\section{The sampling theorem and aliasing}

\subsection{Premises and conventions}

Let $F(k)$ be a complex function of the real wave number $k$ with $\int|F|\,dk<\infty$, and let
\begin{equation}
f(x)=\frac{1}{2\pi}\int_{-\infty}^{\infty}F(k)\,e^{ikx}\,dk .
\label{eq:inverse}
\end{equation}
We call $F$ the spectrum of $f$. The function $f$ is bounded by $(2\pi)^{-1}\int|F|\,dk$ and is continuous by dominated convergence, so its values at single points are defined. If $f$ is itself absolutely integrable, the Fourier inversion theorem gives $F(k)=\int f(x)\,e^{-ikx}\,dx$ almost everywhere. The same sign and normalization are used for the transform of a distribution, so that $\delta(x-x_0)$ has the transform $e^{-ikx_0}$.

The samples of $f$ at step $h>0$ are the numbers $f(nh)$, where $n$ runs over all integers. The step defines a wave number $K$ and a division of the $k$ axis into zones $B_m$, one for each integer $m$:
\begin{equation}
K=\frac{2\pi}{h},\qquad
B_m=\left[\left(m-\tfrac12\right)K,\ \left(m+\tfrac12\right)K\right).
\label{eq:zones}
\end{equation}
The central zone $B_0$ extends from $-\pi/h$ to $\pi/h$, and $\pi/h$ is called the Nyquist wave number. We write $\operatorname{sinc}u=(\sin u)/u$, with $\operatorname{sinc}0=1$. Because $Kh=2\pi$,
\begin{equation}
e^{i(k+mK)nh}=e^{iknh}
\label{eq:alias}
\end{equation}
for all integers $m$ and $n$. Plane waves whose wave numbers differ by a multiple of $K$ therefore have the same samples, and they are called aliases of one another.

\subsection{The spectrum of the samples}

Add up the spectrum over all aliases of a given $k$:
\begin{equation}
P(k)=\sum_{m=-\infty}^{\infty}F(k+mK).
\label{eq:P}
\end{equation}
The zones cover the axis without overlap, so the monotone convergence theorem gives
\begin{equation}
\int_{B_0}\sum_m|F(k+mK)|\,dk=\int_{-\infty}^{\infty}|F(k)|\,dk<\infty .
\label{eq:L1}
\end{equation}
Hence the series \eqref{eq:P} converges absolutely for almost every $k$, and $P$ is a function of period $K$ that is integrable over $B_0$.

Now set $x=nh$ in \eqref{eq:inverse}, split the integral into zones, and shift each zone onto $B_0$. Equation \eqref{eq:alias} removes the shift from the exponential, and \eqref{eq:L1} allows the sum and the integral to be interchanged:
\begin{equation}
f(nh)=\frac{1}{2\pi}\sum_m\int_{B_0}F(k+mK)\,e^{iknh}\,dk
=\frac{1}{K}\int_{B_0}\frac{P(k)}{h}\,e^{iknh}\,dk .
\label{eq:coeff}
\end{equation}
The last step uses $2\pi=Kh$. The samples are thus the Fourier coefficients of the periodic function $P/h$ in the basis $e^{-iknh}$.

To sum this Fourier series as a distribution, take a smooth test function $\chi(k)$ that decreases faster than any power, together with all its derivatives. Its periodization is smooth and so has a uniformly convergent Fourier series,
\begin{equation}
\sum_m\chi(k+mK)=\frac1K\sum_n e^{iknh}\int_{-\infty}^{\infty}\chi(k')\,e^{-ik'nh}\,dk' ,
\label{eq:test}
\end{equation}
whose coefficients follow from the same splitting into zones. Multiply \eqref{eq:test} by $P(k)/h$ and integrate over $B_0$. On the left, the periodicity of $P$ lets us join the zones into the whole axis again. On the right, uniform convergence permits integration term by term, and \eqref{eq:coeff} applies. The result is
\begin{equation}
\int_{-\infty}^{\infty}\frac{P(k)}{h}\,\chi(k)\,dk
=\sum_n f(nh)\int_{-\infty}^{\infty}e^{-iknh}\,\chi(k)\,dk .
\end{equation}
Since $\chi$ is arbitrary, we have the Poisson summation formula
\begin{equation}
\sum_{n=-\infty}^{\infty}f(nh)\,e^{-iknh}
=\frac1h\sum_{m=-\infty}^{\infty}F\!\left(k+\frac{2\pi m}{h}\right)
\label{eq:poisson}
\end{equation}
as an identity of tempered distributions. If in addition $\sum_n|f(nh)|<\infty$, the left side converges uniformly to a continuous function, and the identity holds for almost every $k$.

The left side of \eqref{eq:poisson} is the Fourier transform of the weighted comb $\sum_n f(nh)\,\delta(x-nh)$. Sampling at step $h$ therefore replaces the spectrum by the sum of its copies displaced by multiples of $2\pi/h$, multiplied by $1/h$. An integrable periodic function is fixed almost everywhere by its Fourier coefficients, so two functions of the form \eqref{eq:inverse} have the same samples if and only if they have the same $P$ almost everywhere.

\subsection{The cardinal series}

Define the cardinal series of $f$ as the limit of symmetric partial sums,
\begin{equation}
S(x)=\lim_{J\to\infty}S_J(x),\qquad
S_J(x)=\sum_{n=-J}^{J}f(nh)\,\operatorname{sinc}\frac{\pi(x-nh)}{h}.
\label{eq:cardinal}
\end{equation}
The sinc factor equals one at $x=nh$ and zero at every other sampling point, so $S(nh)=f(nh)$. We now show that the limit exists for every real $x$, and we evaluate it.

For fixed $x$, let $E_x(k)$ be the function of period $K$ that equals $e^{ikx}$ on the central zone:
\begin{equation}
E_x(k)=e^{i(k-mK)x}\qquad\text{for }k\in B_m .
\label{eq:E}
\end{equation}
Its Fourier coefficients in the basis $e^{iknh}$ are
\begin{equation}
\frac1K\int_{-K/2}^{K/2}e^{ik(x-nh)}\,dk
=\frac{2\sin[K(x-nh)/2]}{K(x-nh)}
=\operatorname{sinc}\frac{\pi(x-nh)}{h}.
\label{eq:sinc}
\end{equation}
Inserting \eqref{eq:inverse} for each sample in the finite sum $S_J$ gives
\begin{equation}
S_J(x)=\frac{1}{2\pi}\int_{-\infty}^{\infty}F(k)
\left[\sum_{n=-J}^{J}\operatorname{sinc}\frac{\pi(x-nh)}{h}\;e^{iknh}\right]dk ,
\label{eq:SJ}
\end{equation}
and by \eqref{eq:sinc} the bracket is a partial sum of the Fourier series of $E_x$.

Over one period $E_x$ is smooth apart from at most one finite jump, so it has bounded variation. By the Dirichlet--Jordan theorem, the Fourier partial sums of a periodic function of bounded variation converge to the function at each point of continuity and are bounded by a constant independent of $J$ and $k$. The jumps lie at the zone boundaries, which form a set of measure zero. The integrand in \eqref{eq:SJ} thus converges almost everywhere and is bounded by a constant times $|F|$. Dominated convergence then yields
\begin{equation}
S(x)=\frac{1}{2\pi}\int_{-\infty}^{\infty}F(k)\,E_x(k)\,dk
=\frac{1}{2\pi}\sum_m e^{-imKx}\int_{B_m}F(k)\,e^{ikx}\,dk .
\label{eq:S}
\end{equation}
Shifting each zone onto $B_0$ turns this into
\begin{equation}
S(x)=\frac{1}{2\pi}\int_{B_0}P(k)\,e^{ikx}\,dk .
\label{eq:Sfold}
\end{equation}
The spectrum of the cardinal series is therefore $P$ inside the central zone and zero outside it. Each component of $f$ keeps its amplitude and is moved to its alias in $B_0$.

\subsection{The sampling theorem and the aliasing error}

Write \eqref{eq:inverse} as a sum over zones and subtract \eqref{eq:S}. The terms with $m=0$ cancel, which leaves the aliasing formula
\begin{equation}
f(x)-S(x)=\frac{1}{2\pi}\sum_{m\ne0}\left(1-e^{-imKx}\right)\int_{B_m}F(k)\,e^{ikx}\,dk .
\label{eq:error}
\end{equation}
If $F(k)=0$ for $|k|\ge\pi/h$, every integral on the right vanishes. This proves the Shannon--Whittaker sampling theorem: a function with an absolutely integrable spectrum that vanishes for $|k|\ge\pi/h$ is given at every real $x$ by
\begin{equation}
f(x)=\sum_{n=-\infty}^{\infty}f(nh)\,\operatorname{sinc}\frac{\pi(x-nh)}{h},
\label{eq:shannon}
\end{equation}
with the series summed symmetrically.

For an absolutely integrable spectrum that extends beyond the central zone, use $|1-e^{-imKx}|=2|\sin(m\pi x/h)|$ in \eqref{eq:error}. The triangle inequality gives
\begin{equation}
|f(x)-S(x)|\le\frac1\pi\sum_{m\ne0}\left|\sin\frac{m\pi x}{h}\right|\int_{B_m}|F(k)|\,dk .
\end{equation}
Bounding each sine by one removes the dependence on $x$:
\begin{equation}
\sup_x|f(x)-S(x)|\le\frac1\pi\int_{|k|>\pi/h}|F(k)|\,dk .
\label{eq:bound}
\end{equation}
The constant is twice the $1/2\pi$ of \eqref{eq:inverse} because each outer component enters \eqref{eq:error} twice: it is missing at its own wave number and is added at its alias. Since $F$ is integrable, the right side of \eqref{eq:bound} tends to zero as $h\to0$, and the cardinal series then tends to $f$ uniformly.

The constant $1/\pi$ cannot be reduced. Take $F(k)=h\,e^{-i(k-K)h/2}$ on $B_1$ and $F=0$ elsewhere. Equations \eqref{eq:inverse}, \eqref{eq:sinc} and \eqref{eq:Sfold} give
\begin{equation}
f(x)=e^{iKx}\operatorname{sinc}\frac{\pi(x-h/2)}{h},\qquad
S(x)=\operatorname{sinc}\frac{\pi(x-h/2)}{h}.
\end{equation}
At $x=h/2$ we have $f=-1$ and $S=1$, so the error has modulus $2$. The right side of \eqref{eq:bound} is $hK/\pi=2$ as well.

Nor can the band in the theorem be widened. Suppose that spectra are allowed to fill $|k|<k_c$ with $k_c>\pi/h$, and choose a nonzero function $\varphi$ whose integrable spectrum is confined to $|k|<k_c-\pi/h$. The product $\varphi(x)\sin(\pi x/h)$ has its spectrum inside $|k|<k_c$, and all its samples are zero. It can be added to $f$ without changing the samples, so no rule can recover every function of this wider band.

\subsection{Periodic functions on a three-dimensional grid}

A nonzero periodic function has a spectrum made of delta functions, which lies outside the premise of \eqref{eq:inverse}, so we derive its aliasing formula separately. Let $\mathbf a_1,\mathbf a_2,\mathbf a_3$ span a cell of volume $\Omega$, and define the reciprocal vectors by $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. For an integer triple $\mathbf m$ put $\mathbf G_{\mathbf m}=\sum_i m_i\mathbf b_i$, and suppose that
\begin{equation}
f(\mathbf r)=\sum_{\mathbf m}c_{\mathbf m}\,e^{i\mathbf G_{\mathbf m}\cdot\mathbf r},
\qquad \sum_{\mathbf m}|c_{\mathbf m}|<\infty .
\label{eq:series}
\end{equation}
Sample $f$ at the points $\mathbf r_{\mathbf j}=\sum_i(j_i/N_i)\,\mathbf a_i$, with $j_i=0,\dots,N_i-1$. The discrete Fourier transform of the samples, which is the output of a fast Fourier transform (FFT) on this grid, is normalized as
\begin{equation}
\tilde c_{\mathbf m}=\frac{1}{N_1N_2N_3}\sum_{\mathbf j}f(\mathbf r_{\mathbf j})\,
e^{-i\mathbf G_{\mathbf m}\cdot\mathbf r_{\mathbf j}} .
\label{eq:dft}
\end{equation}
Since $\mathbf G_{\mathbf m}\cdot\mathbf r_{\mathbf j}=2\pi\sum_i m_ij_i/N_i$, inserting \eqref{eq:series} produces one geometric sum for each axis. For an integer $p$ it has the value
\begin{equation}
\frac1N\sum_{j=0}^{N-1}e^{2\pi i pj/N}=
\begin{cases}1,& p\text{ a multiple of }N,\\ 0,&\text{otherwise.}\end{cases}
\end{equation}
In the first case each term is one, and in the second the sum is proportional to $1-e^{2\pi ip}=0$. It follows that
\begin{equation}
\tilde c_{\mathbf m}=\sum_{\mathbf l}c_{\mathbf m+(l_1N_1,\,l_2N_2,\,l_3N_3)},
\label{eq:dalias}
\end{equation}
where $\mathbf l$ runs over all integer triples. This is the periodic form of \eqref{eq:poisson}.

Let $\mathcal B$ be the box of indices $-N_i/2<m_i\le N_i/2$. Each triple $\mathbf m$ has one alias $[\mathbf m]$ in $\mathcal B$, obtained by reducing $m_i$ modulo $N_i$. Define the interpolant $T(\mathbf r)=\sum_{\mathbf m\in\mathcal B}\tilde c_{\mathbf m}e^{i\mathbf G_{\mathbf m}\cdot\mathbf r}$. By \eqref{eq:dalias} it is the series \eqref{eq:series} with each $\mathbf G_{\mathbf m}$ replaced by $\mathbf G_{[\mathbf m]}$, so that
\begin{equation}
|f(\mathbf r)-T(\mathbf r)|
=\Bigl|\sum_{\mathbf m\notin\mathcal B}c_{\mathbf m}
\bigl(e^{i\mathbf G_{\mathbf m}\cdot\mathbf r}-e^{i\mathbf G_{[\mathbf m]}\cdot\mathbf r}\bigr)\Bigr|
\le2\sum_{\mathbf m\notin\mathcal B}|c_{\mathbf m}| .
\label{eq:dbound}
\end{equation}
If all nonzero coefficients have $|m_i|\le M_i$, then $T=f$ whenever
\begin{equation}
N_i\ge2M_i+1,\qquad i=1,2,3 .
\label{eq:Ncond}
\end{equation}
The choice $N_i=2M_i$ does not suffice, because $\sin(M_i\mathbf b_i\cdot\mathbf r)$ then vanishes at every grid point.

\subsection{The density of plane-wave orbitals}

Consider finitely many normalized Bloch orbitals $\psi_\nu$, with wave vectors $\mathbf q_\nu$, expanded in plane waves up to a kinetic energy $E_{\rm cut}$:
\begin{equation}
\psi_\nu(\mathbf r)=\frac{1}{\sqrt\Omega}\sum_{|\mathbf q_\nu+\mathbf G_{\mathbf m}|\le G_{\max}}
u_{\nu\mathbf m}\,e^{i(\mathbf q_\nu+\mathbf G_{\mathbf m})\cdot\mathbf r},
\qquad E_{\rm cut}=\frac{\hbar^2G_{\max}^2}{2m_e}.
\label{eq:orbital}
\end{equation}
Here $m_e$ is the electron mass, and $u_{\nu\mathbf m}=0$ outside the cutoff sphere. With occupation weights $\eta_\nu\ge0$, the number density is $\rho=\sum_\nu\eta_\nu|\psi_\nu|^2$. The factor $e^{i\mathbf q_\nu\cdot\mathbf r}$ cancels in each squared modulus, so $\rho$ has the form \eqref{eq:series} with
\begin{equation}
c_{\mathbf m}=\frac1\Omega\sum_\nu\eta_\nu\sum_{\mathbf m'}
u_{\nu,\mathbf m'+\mathbf m}\,u^*_{\nu\mathbf m'} .
\label{eq:conv}
\end{equation}
In a nonzero term, $\mathbf G_{\mathbf m}$ is the difference of two vectors of length at most $G_{\max}$. The triangle inequality and the relation $2\pi m_i=\mathbf G_{\mathbf m}\cdot\mathbf a_i$ then give
\begin{equation}
|\mathbf G_{\mathbf m}|\le2G_{\max},\qquad
|m_i|\le M_i=\left\lfloor\frac{G_{\max}|\mathbf a_i|}{\pi}\right\rfloor .
\label{eq:double}
\end{equation}
The doubling does occur: for $\mathbf G\neq0$ the orbital $\sqrt{2/\Omega}\,\cos(\mathbf G\cdot\mathbf r)$ has the density $[1+\cos(2\mathbf G\cdot\mathbf r)]/\Omega$.

A grid that satisfies \eqref{eq:Ncond} with these $M_i$ reproduces the density everywhere. In terms of the steps $h_i=|\mathbf a_i|/N_i$, a sufficient condition is
\begin{equation}
h_i<\frac{\pi}{2G_{\max}},
\label{eq:step}
\end{equation}
since it implies $N_i>2G_{\max}|\mathbf a_i|/\pi\ge2M_i$. This says that the Nyquist wave number of the grid exceeds twice the orbital cutoff.

A single coefficient can be free of aliasing on a coarser grid. For $l_i\ne0$ we have $|m_i+l_iN_i|\ge N_i-|m_i|$, so all terms with $l_i\ne0$ drop out of \eqref{eq:dalias} when
\begin{equation}
N_i>M_i+|m_i| .
\label{eq:single}
\end{equation}
In particular, the electron number per cell, $\Omega c_{\mathbf 0}$, equals its grid value $\Omega\tilde c_{\mathbf 0}$ when $N_i\ge M_i+1$ on all three axes.

\subsection{Illustration: the density grid of a model silicon cell}

We model silicon by a diamond lattice with an assumed cubic lattice constant $a=5.4$~\AA\ and an assumed cutoff $E_{\rm cut}=100$~eV; all the numbers below belong to this model. The cell is the cube of edge $a$, sampled on an $N\times N\times N$ grid. Equation \eqref{eq:orbital} gives $G_{\max}=5.12$~\AA$^{-1}$, so that in index space the cutoff sphere has the radius $\Lambda=G_{\max}a/2\pi=4.40$.

An orbital with $\mathbf q=0$ has $|m_i|\le\lfloor\Lambda\rfloor=4$, and by \eqref{eq:Ncond} it is determined by its samples for $N\ge9$. For the density, \eqref{eq:double} gives $M_i=\lfloor2\Lambda\rfloor=8$, and \eqref{eq:Ncond} becomes $N\ge17$. The step condition \eqref{eq:step}, which makes no use of the rounding to whole indices, reads $h<0.307$~\AA, or $N\ge18$.

Put the origin at a bond centre, so that the eight atoms lie at the face-centred cubic sites displaced by $\pm(a/8)(1,1,1)$. Take one orbital with $\mathbf q=0$ and weight one, formed by placing a Gaussian $e^{-r^2/2\sigma^2}$ of assumed width $\sigma=0.4$~\AA\ on every atom and discarding the plane waves beyond the cutoff. The transform of the Gaussian is proportional to $e^{-\sigma^2G^2/2}$, so
\begin{equation}
u_{\mathbf m}=\frac{s_{\mathbf m}\,w^{|\mathbf m|^2}}{\sqrt Z}\quad(|\mathbf m|\le\Lambda),
\qquad w=e^{-2\pi^2\sigma^2/a^2}=0.8974.
\end{equation}
The structure factor $s_{\mathbf m}$ is the average of $e^{-i\mathbf G_{\mathbf m}\cdot\mathbf r}$ over the eight atoms. It equals $\cos(\pi t/4)$, with $t=m_1+m_2+m_3$, when the three indices have the same parity, and it is zero otherwise.

Within $|\mathbf m|^2\le\Lambda^2=19.4$, the nonzero coefficients belong to the families $(000)$, $(111)$, $(220)$, $(311)$, $(400)$ and $(331)$, generated by permutations and sign changes. These have $1$, $8$, $12$, $24$, $6$ and $24$ members, with $s_{\mathbf m}^2=1$ for even and $s_{\mathbf m}^2=\frac12$ for odd indices. Normalization therefore requires
\begin{equation}
Z=1+4w^6+12w^{16}+12w^{22}+6w^{32}+12w^{38}=6.70.
\end{equation}

The average of the density over planes of constant $x$ has the coefficients $\gamma_p=\Omega c_{(p,0,0)}$, and $\gamma_{-p}=\gamma_p$ because the $u_{\mathbf m}$ are real. By \eqref{eq:conv}, $\gamma_p$ is a sum over pairs of triples whose first indices differ by $p$. For odd $p$, one member of each pair has mixed parity, so $\gamma_p=0$. For $p=2$ and $p=6$, the product of the structure factors is $\mp\frac12\sin(\pi t/2)$. This vanishes for even indices and cancels between $m_2$ and $-m_2$ for odd indices, so again $\gamma_p=0$.

For $p=4$ the product is $-s_{\mathbf m}^2$. The pairs with first indices $(-4,0)$ and $(0,4)$ together contribute $2w^{16}$ to $-Z\gamma_4$, those with $(-2,2)$ contribute $4w^{16}$, and those with $(-3,1)$ and $(-1,3)$ together contribute $4w^{14}+8w^{30}$. For $p=8$ there is the single pair $(\mp4,0,0)$. Thus
\begin{equation}
\gamma_4=-\frac{4w^{14}+6w^{16}+8w^{30}}{Z}=-0.33566,\qquad
\gamma_8=\frac{w^{32}}{Z}=0.00466,
\end{equation}
and the planar average is
\begin{equation}
\Omega\bar\rho(x)=1+2\gamma_4\cos\frac{8\pi x}{a}+2\gamma_8\cos\frac{16\pi x}{a}.
\label{eq:profile}
\end{equation}

For $N\ge9$, condition \eqref{eq:single} holds on the two transverse axes, and \eqref{eq:dalias} reduces to $\tilde\gamma_p=\Omega\tilde c_{(p,0,0)}=\sum_l\gamma_{p+lN}$. The table lists the index $p$ in the box to which the harmonic $-8$ is sent, with the true coefficient and the grid coefficient at that index.
\begin{center}
\begin{tabular}{ccrrr}
\hline
$N$ & $h$ (\AA) & $p$ & $\gamma_p$ & $\tilde\gamma_p$\\
\hline
9 & 0.600 & $1$ & $0$ & $0.00466$\\
12 & 0.450 & $4$ & $-0.33566$ & $-0.33100$\\
15 & 0.360 & $7$ & $0$ & $0.00466$\\
16 & 0.338 & $8$ & $0.00466$ & $0.00933$\\
17 & 0.318 & $-8$ & $0.00466$ & $0.00466$\\
\hline
\end{tabular}
\end{center}

On the still coarser grid $N=8$, the six triples of the family $(800)$ are aliases of $\mathbf m=0$, and all other nonzero multiples of $8$ lie outside the sphere $|\mathbf m|\le2\Lambda$. The grid then counts $1+6\gamma_8=1.0280$ electrons in place of one.

The grid $N=9$ determines the orbital and gives the correct electron number, but its interpolant contains a harmonic of period $a$, whereas \eqref{eq:profile} has the period $a/4$. The planar average $\bar T$ of the interpolant has the error
\begin{equation}
\Omega\left[\bar\rho(x)-\bar T(x)\right]
=2\gamma_8\left(\cos\frac{16\pi x}{a}-\cos\frac{2\pi x}{a}\right).
\end{equation}
At $x=a/2$ this equals $4\gamma_8$, or 1.87\% of the mean density. It attains the bound \eqref{eq:dbound} applied to $\Omega\bar\rho$, whose two coefficients outside the box both equal $\gamma_8$. At $N=16$ the harmonics $\pm8$ fall on the same grid coefficient and double it. From $N=17$ upward the box contains the whole sphere of radius $2G_{\max}$ in the reciprocal lattice, the sum in \eqref{eq:dbound} is empty, and the FFT grid reproduces the model density at every point of the cell.

The largest error of the planar average stays at the bound $4\gamma_8$, or 1.87\% of the mean density, on the grids $N=9$, $12$ and $15$, and the error vanishes everywhere for $N=17$. The figure shows $\Omega[\bar\rho(x)-\bar T(x)]$ over half the cell, the other half being its mirror image, for $a=5.4$~\AA, $E_{\rm cut}=100$~eV and $\sigma=0.4$~\AA. Among the three coarser grids, refinement only moves the alias of the harmonic $-8$ from $p=1$ to $4$ and $7$, which changes the shape of the error but not its maximum.

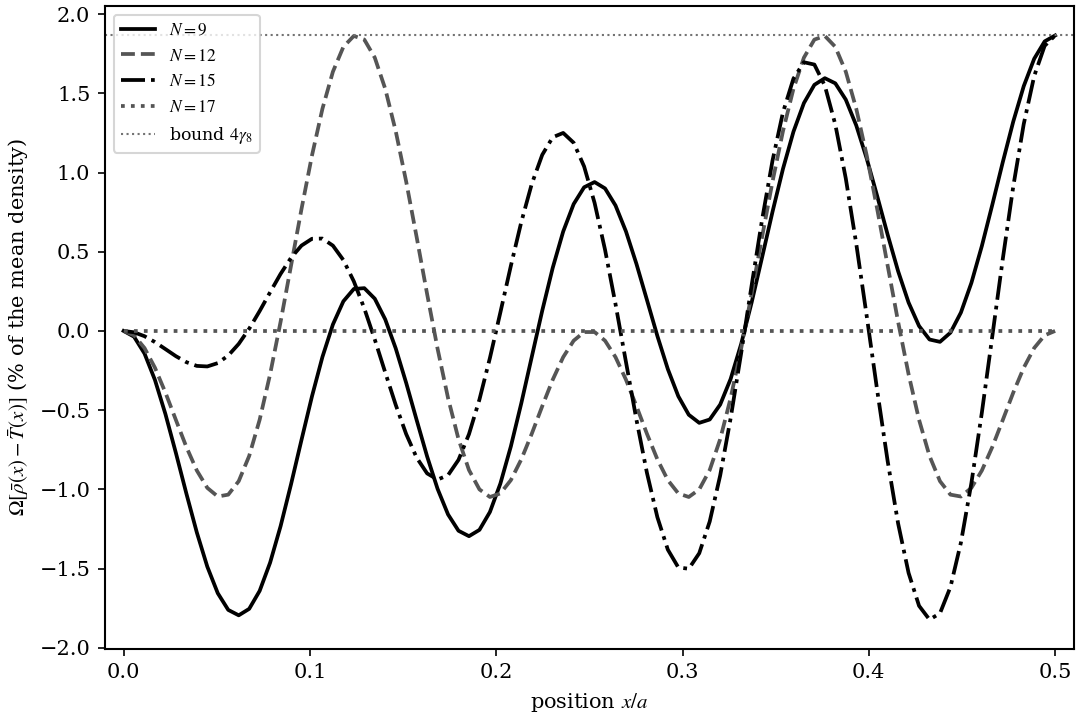

